# Finite index anomaly at a lifetime-broadened L edge

## Conventions and the sharp edge

I take fields as $e^{-i\omega t}$ and write the refractive index as
$$n=1-K\,(f_1-i f_2),\qquad K=\frac{r_0\lambda^2N}{2\pi},$$
with $r_0$ the classical electron radius, $\lambda$ the vacuum wavelength and $N$ the atomic density. Positive $f_2$ then means absorption. From here on $f_1$ and $f_2$ denote the contribution of one edge. I set $x=E-E_0$, and $G$ is the full width at half maximum of the lifetime Lorentzian.

For the unbroadened edge I assume a step of height $D$ with an $E^{-2}$ envelope that starts at the edge: $f_2=D(E_0/E)^2$ for $E>E_0$, and zero for $0<E<E_0$. The dispersion integral is
$$f_1(E)=-\frac{2}{\pi}\,P\!\int_0^\infty\frac{\varepsilon f_2(\varepsilon)}{\varepsilon^2-E^2}\,d\varepsilon=-\frac{2DE_0^2}{\pi}\,P\!\int_{E_0}^\infty\frac{d\varepsilon}{\varepsilon(\varepsilon^2-E^2)}.$$
An antiderivative of the last integrand is $\ln|1-E^2/\varepsilon^2|/(2E^2)$. It vanishes at infinity, so
$$f_1(E)=\frac{DE_0^2}{\pi E^2}\ln\left|1-\frac{E^2}{E_0^2}\right|.$$
For $|x|\ll E_0$ this becomes $(D/\pi)\ln(2|x|/E_0)$, which diverges at the edge. Lifetime broadening has to make it finite.

The broadened step near the edge is
$$f_2=D\left[\frac12+\frac1\pi\arctan\frac{2x}{G}\right].\tag{1}$$

## Wrong attempt

**This attempt is wrong, and so is its answer.** I reasoned that a lifetime width $G$ moves the energy off the real axis by $G$:
$$x\;\to\;x+iG.\tag{2}$$
Taking the modulus inside the sharp-edge logarithm, I got
$$f_1^{\text{wrong}}=\frac{D}{2\pi}\ln\frac{4\,(x^2+G^2)}{E_0^2},\qquad f_{1,\min}^{\text{wrong}}=\frac D\pi\ln\frac{2G}{E_0}.$$
The divergence is gone and the minimum sits at $x=0$, so I nearly kept it.

## The symptom

I tested whether this $f_1$ can belong to the $f_2$ of equation (1). In the near-edge limit, causality makes $f_1'-if_2'$ analytic in the upper half of the complex $x$ plane, where it falls off as $1/x$. Its square falls off as $1/x^2$, so closing the contour above gives
$$\int_{-\infty}^{\infty}(f_1'-if_2')^2\,dx=0.$$
The real part of this statement is
$$\int_{-\infty}^{\infty} f_1'^2\,dx=\int_{-\infty}^{\infty} f_2'^2\,dx.$$

From equation (1),
$$f_2'=\frac D\pi\,\frac{G/2}{x^2+G^2/4},\qquad \int_{-\infty}^{\infty} f_2'^2\,dx=\frac{D^2}{\pi G}.$$
From my attempt,
$$f_1'=\frac D\pi\,\frac{x}{x^2+G^2},\qquad \int_{-\infty}^{\infty} f_1'^2\,dx=\frac{D^2}{2\pi G}.$$

The two sides differ by a factor of 2. An additive constant in $f_1$ cannot repair this, because the test contains derivatives alone. The width itself is wrong.

## The faulty line

The fault is line (2). A Lorentzian
$$L_h(y)=\frac1\pi\,\frac{h}{y^2+h^2}$$
drops to half its peak at $y=\pm h$, so its full width is $2h$. The displacement from the real axis is $h$. The slope of equation (1) is $D\,L_{G/2}(x)$, hence $h=G/2$. I had put the full width where the half width belongs.

## Mended derivation

I combine both parts of the sharp edge in one function, analytic for $\operatorname{Im}z>0$:
$$F(z)=\frac{DE_0^2}{\pi z^2}\ln\left(1-\frac{z^2}{E_0^2}\right),$$
with the principal logarithm. On approach to the real axis from above, $F\to f_1-if_2$. For $E>E_0$ the argument of the logarithm approaches the negative axis from below, its phase is $-\pi$, and $f_2=D(E_0/E)^2$ is recovered.

$F$ decays at infinity and has integrable logarithmic singularities at $\pm E_0$. Poisson's formula for the half plane therefore gives
$$F(E+ih)=\int_{-\infty}^{\infty}L_h(E-\varepsilon)\,F(\varepsilon+i0)\,d\varepsilon .$$
Lorentzian broadening of full width $G$ is thus evaluation at $z=E+iG/2$.

With $\zeta=x+iG/2$ and $z=E_0+\zeta$,
$$1-\frac{z^2}{E_0^2}=-\frac{\zeta}{E_0}\left(2+\frac{\zeta}{E_0}\right).$$
For $|x|\ll E_0$ and $G\ll E_0$ the leading form is $-2\zeta/E_0$, and the prefactor $E_0^2/z^2$ tends to 1. Then
$$f_1-if_2=\frac D\pi\ln\left(-\frac{2\zeta}{E_0}\right).$$

The phase of $-\zeta$ is $-\pi/2-\arctan(2x/G)$, so the imaginary part returns equation (1). The real part is
$$\boxed{f_1=\frac{D}{2\pi}\ln\frac{4\,[(E-E_0)^2+G^2/4]}{E_0^2}}$$
The logarithm increases with $x^2$, so the minimum lies at $E=E_0$:
$$\boxed{f_{1,\min}=\frac D\pi\ln\frac{G}{E_0}}$$

The symptom disappears as well: with $G/2$ in place of $G$, the integral of $f_1'^2$ becomes $D^2/(\pi G)$.

## Size of the error in the spacer

I model an aluminium spacer at its L edge by a single step. The model has an assumed edge energy $E_0$ = 70 eV, an assumed full width $G$ = 0.2 eV, an assumed step $D$ = 2 and an assumed atomic density $N$ = 6 × 10²² cm⁻³. The results below belong to this model.

As a check on the mended formula, I put the broadened $f_2=-\operatorname{Im}F(E+iG/2)$, envelope included, into the dispersion integral and evaluated it numerically at $E_0$. It gives $f_1$ = −3.732, against −3.729 from the boxed minimum.

At $E_0$ the wavelength is 17.7 nm and $K$ = 0.00844. The edge part of $\operatorname{Re}n$ is $-Kf_1$, a finite positive anomaly:

| Quantity at $E_0$ | Wrong attempt | Mended result |
|---|---:|---:|
| $f_1$, edge part | −3.29 | −3.73 |
| $\operatorname{Re}n$, edge part | 0.0278 | 0.0315 |

The difference follows in closed form:
$$f_{1,\min}^{\text{wrong}}-f_{1,\min}=\frac D\pi\ln2 .$$
It depends on neither $G$ nor $E_0$. Here it equals 0.441, and the wrong attempt makes the dip too shallow by 11.8 %. The index anomaly comes out too small by 0.00373.

Away from the edge the error is
$$\frac{D}{2\pi}\ln\frac{x^2+G^2}{x^2+G^2/4},$$
which decreases as $|x|$ grows. Its largest value is therefore the one at $E_0$. At $|x|=G$ it has fallen to $(D/2\pi)\ln(8/5)$, here 0.150.

The mended $f_1$ has a deeper and sharper dip than the wrong attempt, and the two curves draw together on either side of the edge. Both near-edge formulas are plotted against $x$, with $E_0$ = 70 eV, $G$ = 0.2 eV and $D$ = 2 held fixed.

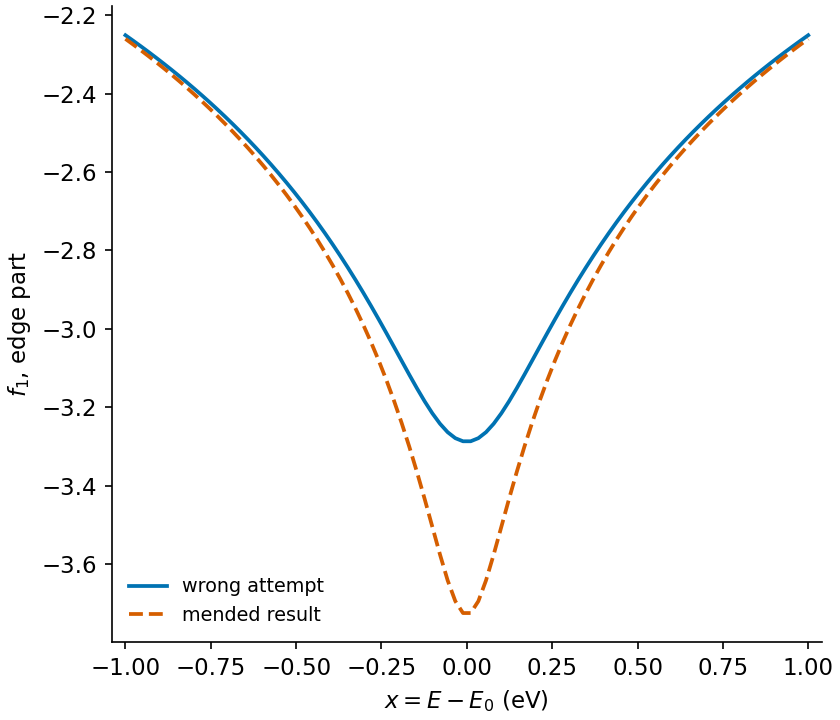

For one pass at normal incidence through a spacer of given thickness $t$ = 10 nm, without interface reflections, the propagation phase is $2\pi t\operatorname{Re}n/\lambda$. The slip lowers this phase at $E_0$ by
$$\Delta\varphi=\frac{2\pi t}{\lambda}\,K\,\frac D\pi\ln2,$$
which is 0.0132 rad in the model.